# Linewidth and placement after a misaligned trim exposure: a wrong attempt and its repair

A gate line is printed by two exposures of one resist layer, first through an alternating phase-shifting mask and then through a trim mask. I want the position and the width of the line when the trim image is out of register. **My first attempt is wrong: it adds the fields of the two exposures instead of their doses.** Its equations carry the labels W1 to W6. The equations with plain numbers are sound.

## Model and conventions

The coordinate $x$ runs across the line on the wafer, with its origin at the dark fringe formed by the phase edge. Dose means intensity integrated over time. Taken separately, the phase exposure and the trim exposure deliver the doses

$$H_1(x)=ax^2,\qquad H_2(x)=c+b(x-D)^2, \tag{1}$$

with $a,b>0$. The misalignment $D$ is positive when the trim image is displaced towards $+x$. The leakage $c>0$ is the dose at the darkest point of the trim image.

My premises are these:

- The line is long, so the problem is one-dimensional, and the parabolas (1) are the doses over an interval that contains every edge I compute.
- The exposures occupy time intervals that do not overlap, and the first does not change the optical properties of the resist seen by the second.
- The resist is positive and responds to the accumulated dose, without blur, at a sharp threshold $E$. It stays where the dose is below $E$ and clears where the dose is above $E$.

The edges $x_-<x_+$ are the points where the accumulated dose equals $E$. The centre of the line is $(x_++x_-)/2$ and its width is $x_+-x_-$. The phase exposure by itself would leave a line centred on the origin, of width

$$W_1=2\sqrt{E/a}. \tag{2}$$

For numbers I take a model KrF gate with strong trim leakage, $c=E/5$, and a misalignment $D$ of 20 nm. The wavelength and the projection optics enter through the coefficients in (1). I write $a=E/\ell_a^2$ and $b=E/\ell_b^2$, with the assumed lengths 50 nm for $\ell_a$ and 100 nm for $\ell_b$. Then $a/b=4$ and $W_1$ is 100 nm. All doses are multiples of $E$, so the threshold itself needs no value. Every number below belongs to this model.

## The wrong attempt

I describe each exposure by a scalar field amplitude, normalised so that its squared modulus is the dose. The phase edge reverses the sign of the field, so I take the first amplitude odd in $x$. The trim mask has no shifter, so I take the second amplitude real and positive:

$$u_1(x)=\sqrt a\,x,\qquad u_2(x)=\sqrt{c+b(x-D)^2}. \tag{3}$$

Squaring either amplitude returns the corresponding dose in (1). Both fields fall on the same resist, so I superpose them and square the sum. **This step is wrong, and so is every prediction drawn from it.** With a tilde marking the quantities of this attempt,

$$\tilde u=u_1+u_2,\qquad \tilde H=\left[\sqrt a\,x+\sqrt{c+b(x-D)^2}\right]^2. \tag{W1}$$

For this attempt I also take $a>b$, as in the model gate. The slope of $u_2$ is smaller in magnitude than $\sqrt b$, so the slope of $\tilde u$ exceeds $\sqrt a-\sqrt b>0$. The summed field therefore rises through every level once. The left edge lies at $\tilde u=-\sqrt E$ and the right edge at $\tilde u=+\sqrt E$.

Let $s=\pm1$ label the two edges. The edge condition is $u_2=s\sqrt E-\sqrt a\,x$. Squaring it and collecting powers of $x$ gives

$$(a-b)x^2-2\left(s\sqrt{aE}-bD\right)x+E-c-bD^2=0. \tag{W2}$$

One quarter of the discriminant is $(s\sqrt{aE}-bD)^2-(a-b)(E-c-bD^2)$, which simplifies to

$$Q_s=b\left(\sqrt E-s\sqrt a\,D\right)^2+(a-b)c. \tag{W3}$$

This is positive, so there are two real roots. The squaring has brought in a root with $s\sqrt E-\sqrt a\,x=-u_2$. The root I want has $s\sqrt E-\sqrt a\,x>0$, which makes it the smaller of the two:

$$\tilde x_s=\frac{s\sqrt{aE}-bD-\sqrt{Q_s}}{a-b}. \tag{W4}$$

The mean and the difference of these edges are

$$\tilde x_0=-\frac{bD+\tfrac12\left(\sqrt{Q_+}+\sqrt{Q_-}\right)}{a-b},\qquad \tilde W=\frac{2\sqrt{aE}+\sqrt{Q_-}-\sqrt{Q_+}}{a-b}. \tag{W5}$$

For the model gate the edges come out at -126.7 nm and 27.3 nm. **The wrong answer is a line 154.0 nm wide, centred at -49.7 nm.**

## The symptom

I set the misalignment to zero. Both doses in (1) are then even in $x$, and the resist has no preferred direction, so the line must be centred on the origin. With $D=0$ the two discriminants share the value $Q_0=bE+(a-b)c$, and (W5) becomes

$$\tilde x_0(0)=-\frac{\sqrt{bE+(a-b)c}}{a-b},\qquad \tilde W(0)=\frac{2\sqrt{aE}}{a-b}. \tag{W6}$$

**With the masks in register, my line sits at -42.2 nm.** Two symmetric exposures have produced an off-centre line, and this gives the error away.

The direction of the displacement comes from a convention. I could as well have written $u_1=-\sqrt a\,x$, which shifts the phase of the whole first exposure by $\pi$ and leaves $H_1$ unchanged. The substitution $x\to-x$, $D\to-D$ turns $u_1+u_2$ into $-u_1+u_2$, so with the other sign the attempt gives the centre $-\tilde x_0(-D)$ and the width $\tilde W(-D)$. The aligned line then moves to +42.2 nm. The misaligned line moves to +36.3 nm and its width changes to 112.7 nm. A printed line cannot depend on which of two equivalent descriptions I choose for an exposure.

Two further checks fail in the same attempt.

**The second exposure removes dose.** By (W6) and (2), $\tilde W(0)/W_1=a/(a-b)>1$. In the model the aligned line is 133.3 nm wide, against 100 nm before the trim exposure. Resist that the first exposure had already taken above threshold would have to return below it, although intensity is non-negative and accumulated dose cannot fall. For the misaligned gate, $\tilde u$ even vanishes at -35.7 nm, the position found by putting $E=0$ in (W3) and (W4). The attempt assigns zero dose to a point where the phase exposure by itself delivers 0.51 times the threshold dose.

**The leakage drops out of the aligned width.** Raising $c$ adds the same dose at every point, which must push both edges inward. Yet $c$ is absent from $\tilde W(0)$. In the attempt, more leakage slides both edges to the left by equal amounts.

## The faulty line

The edges (W4) satisfy $\tilde u=\pm\sqrt E$, so the algebra after (W1) is not at fault. The amplitudes (3) reproduce the doses (1). That leaves (W1) itself, which expands to

$$\tilde H=H_1+H_2+2\sqrt a\,x\sqrt{c+b(x-D)^2}.$$

The last term accounts for all three failures. At $D=0$ it is odd in $x$, so it displaces the line, and it changes sign with $u_1$. It is negative for $x<0$, so it can subtract dose. It also multiplies the leakage amplitude by the odd field $u_1$, so that leakage pushes the two edges in the same direction.

To find the proper coefficient of this term I restore the time dependence. Superposition applies to fields at the same instant, so the field in the resist is

$$U(x,t)=u_1(x)\,g_1(t)+u_2(x)\,g_2(t),\qquad \int|g_j(t)|^2\,dt=1. \tag{4}$$

The complex envelopes $g_1$ and $g_2$ contain the switching of the light and any phase that it carries. Integrating $|U|^2$ over time gives

$$H=|u_1|^2+|u_2|^2+2\,\mathrm{Re}\left(\gamma\,u_1^*u_2\right),\qquad \gamma=\int g_1^*(t)\,g_2(t)\,dt. \tag{5}$$

Line (W1) is the case $\gamma=1$. By the Cauchy–Schwarz inequality and the normalisation in (4), that value requires $g_1=g_2$: both masks illuminated at the same time with the same phase history. I had calculated the image of a single coherent exposure.

In my problem $g_2$ is zero whenever $g_1$ is not. The product $g_1^*g_2$ vanishes at every instant, and so $\gamma=0$. This conclusion uses no assumption about the coherence time of the laser. Even if the light kept a fixed phase from one exposure to the next, the two fields would never be present together.

The sign reversal across the phase edge does its work within the first exposure, where it creates the zero of $H_1$. Once that field has been squared and integrated, its sign has left the problem.

Averaging my wrong answers over the two signs of $u_1$ does not repair them. The mean of $\tilde x_0(D)$ and $-\tilde x_0(-D)$ is $-bD/(a-b)$, a motion opposite to that of the trim image. The mean of $\tilde W(D)$ and $\tilde W(-D)$ is $2\sqrt{aE}/(a-b)$, which still exceeds $W_1$. Averaging the two *doses* does remove the cross term, because

$$\tfrac12\left[(u_1+u_2)^2+(-u_1+u_2)^2\right]=u_1^2+u_2^2.$$

The edge positions are nonlinear functions of the dose, so the cross term has to go before I apply the threshold.

## The mended derivation

The time integral of the intensity splits into one integral over each exposure, and these integrals are $H_1$ and $H_2$. I therefore need neither the amplitudes (3) nor the restriction $a>b$. The accumulated dose is

$$H(x)=ax^2+c+b(x-D)^2=(a+b)x^2-2bDx+bD^2+c. \tag{6}$$

Completing the square gives

$$H(x)=(a+b)\left(x-\frac{bD}{a+b}\right)^2+c+bD^2-\frac{b^2D^2}{a+b}.$$

The last two terms combine to $abD^2/(a+b)$, so

$$H(x)=(a+b)(x-x_0)^2+H_{\min},\qquad H_{\min}=c+\frac{ab}{a+b}D^2, \tag{7}$$

where

$$\boxed{x_0=\frac{bD}{a+b}}. \tag{8}$$

The total dose is again a parabola, and its curvature does not depend on $D$. Misalignment moves the vertex and raises the floor. The floor rises because the two minima no longer coincide: at $x_0$ the phase exposure contributes $ab^2D^2/(a+b)^2$, and the trim exposure contributes $a^2bD^2/(a+b)^2$ above its leakage. These two parts add to the second term of $H_{\min}$.

Setting $H=E$ gives the edges

$$x_\pm=x_0\pm\sqrt{\frac{E-H_{\min}}{a+b}}. \tag{9}$$

They lie symmetrically about $x_0$, which is thus the centre of the line. The width is

$$\boxed{W=2\sqrt{\frac{E-c-abD^2/(a+b)}{a+b}}}. \tag{10}$$

Equations (8) and (10) hold under the premises listed at the start, provided $E>H_{\min}$. If the floor reaches the threshold, no line of finite width remains.

### The failed checks, repeated

At $D=0$, equation (8) puts the line on the origin. The centre is odd in $D$ and the width is even, as mirror symmetry demands. The sign of $u_1$ appears nowhere.

At either edge $ax_\pm^2=E-H_2(x_\pm)\le E-c$. Both edges therefore lie inside those of the phase exposure by itself, and the trim exposure narrows the line.

Raising $c$ reduces (10) and leaves (8) unchanged, so leakage moves the two edges inward by equal amounts. The centre is the mean of the two dose minima, $0$ and $D$, weighted by $a$ and $b$. It lies between them, whatever the leakage and the threshold.

### How much misalignment the line tolerates

I define the aligned width $W_0$ and the misalignment $D_c$ at which the floor reaches the threshold:

$$W_0=2\sqrt{\frac{E-c}{a+b}},\qquad D_c=\sqrt{\frac{(E-c)(a+b)}{ab}}. \tag{11}$$

In these terms (10) reads

$$W=W_0\sqrt{1-\frac{D^2}{D_c^2}}=W_0\left[1-\frac{D^2}{2D_c^2}+O\!\left(\frac{D^4}{D_c^4}\right)\right]. \tag{12}$$

Placement responds to misalignment in first order, and width in second order. If I allow the line to lose a fraction $\eta$ of its aligned width, (12) requires

$$|D|\le D_c\sqrt{\eta(2-\eta)}. \tag{13}$$

For the model gate $W_0$ is 80.0 nm and $D_c$ is 100 nm. An allowed loss of 5% admits a misalignment of 31.2 nm, at which the centre has moved by 6.2 nm. Leakage multiplies both $W_0$ and $D_c$ by $\sqrt{1-c/E}$, which is 0.894 at $c=E/5$. It thus narrows the gate and tightens the limit (13) by the same factor.

## Size of the error for the KrF gate

At the misalignment of 20 nm the floor of the dose is 0.232 times the threshold, so the line survives. Its edges are at -35.2 nm and 43.2 nm. **The correct line is 78.4 nm wide and is centred at +4.0 nm.** The misalignment costs 1.6 nm of width.

The table compares (8) and (10) with the wrong formulas (W5). All entries are in nm.

| $D$ | Correct centre | Wrong centre | Correct width | Wrong width |
|---|---|---|---|---|
| -20 | -4.0 | -36.3 | 78.4 | 112.7 |
| 0 | 0 | -42.2 | 80.0 | 133.3 |
| 20 | 4.0 | -49.7 | 78.4 | 154.0 |
| 40 | 8.0 | -59.3 | 73.3 | 172.0 |

In the third row the slip overstates the width by 75.6 nm, or 96%, and misplaces the centre by 53.7 nm towards $-x$. The wrong centre lies outside the correct line altogether.

The errors are this large because the false term $2u_1u_2$ is comparable to the threshold at the edges. In units of $E$ it is +0.87 at the correct right edge and -1.00 at the correct left edge. The surplus on the right drives that edge inward by 15.9 nm. The deficit on the left lets that edge move outward by 91.5 nm.

**The response to misalignment is wrong as well.** Near $D=0$ the first-order changes of $\sqrt{Q_+}$ and $\sqrt{Q_-}$ are equal and opposite. They cancel in the centre and add in the width, so (W5) gives

$$\left.\frac{d\tilde x_0}{dD}\right|_{0}=-\frac{b}{a-b},\qquad \left.\frac{d\tilde W}{dD}\right|_{0}=\frac{2b\sqrt{aE}}{(a-b)\sqrt{Q_0}}.$$

The wrong centre moves at a rate of −0.333 nm per nanometre of misalignment, where the correct rate is +0.200. The wrong width changes at 1.05 nm per nanometre, where the correct rate at $D=0$ is zero. Subtracting a constant offset from the wrong centre and a constant bias from the wrong width would therefore not rescue them.

To extend this comparison of the responses beyond first order, I plot the correct centre and edges, (8) and (9), and the wrong ones, (W4) and (W5), against $D$, with $\ell_a$ held at 50 nm, $\ell_b$ at 100 nm and $c=E/5$. The correct edges lie symmetrically about a centre that follows the trim image, and they meet when $|D|$ reaches $D_c$, at 100 nm. The wrong line is off-centre even at $D=0$, where it moves the opposite way and widens with increasing $D$, and it is still open where the correct line has vanished.

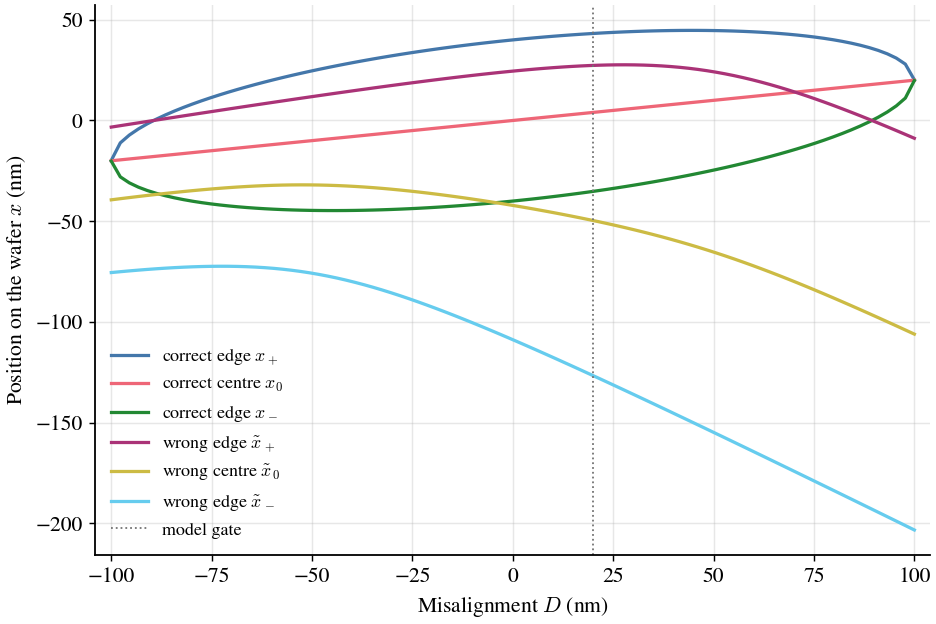

**Leakage enlarges the error of the aligned line.** From (W6) and (11), the ratio of the aligned widths is

$$\frac{\tilde W(0)}{W_0}=\frac{\sqrt{a(a+b)}}{a-b}\cdot\frac{1}{\sqrt{1-c/E}}.$$

The first factor, 1.49, is present without leakage. The second, 1.12, is due to $c=E/5$, and their product is 1.67. The false displacement of the aligned line grows from 33.3 nm as $c\to0$ to 42.2 nm at $c=E/5$.

To isolate the leakage I let $b\to0$, so that the trim exposure is a uniform dose $c$. The correct edges are then $\pm\ell_a\sqrt{1-c/E}$, and the wrong ones are $\ell_a(\pm1-\sqrt{c/E})$. The correct edges respond to the dose ratio $c/E$, which is a fifth, whereas the wrong edges respond to the amplitude ratio $\sqrt{c/E}$, which is 0.447. In this limit the leakage moves each edge inward by 5.3 nm and leaves the centre in place. Adding the fields instead leaves the width unchanged and moves the whole gate sideways by 22.4 nm.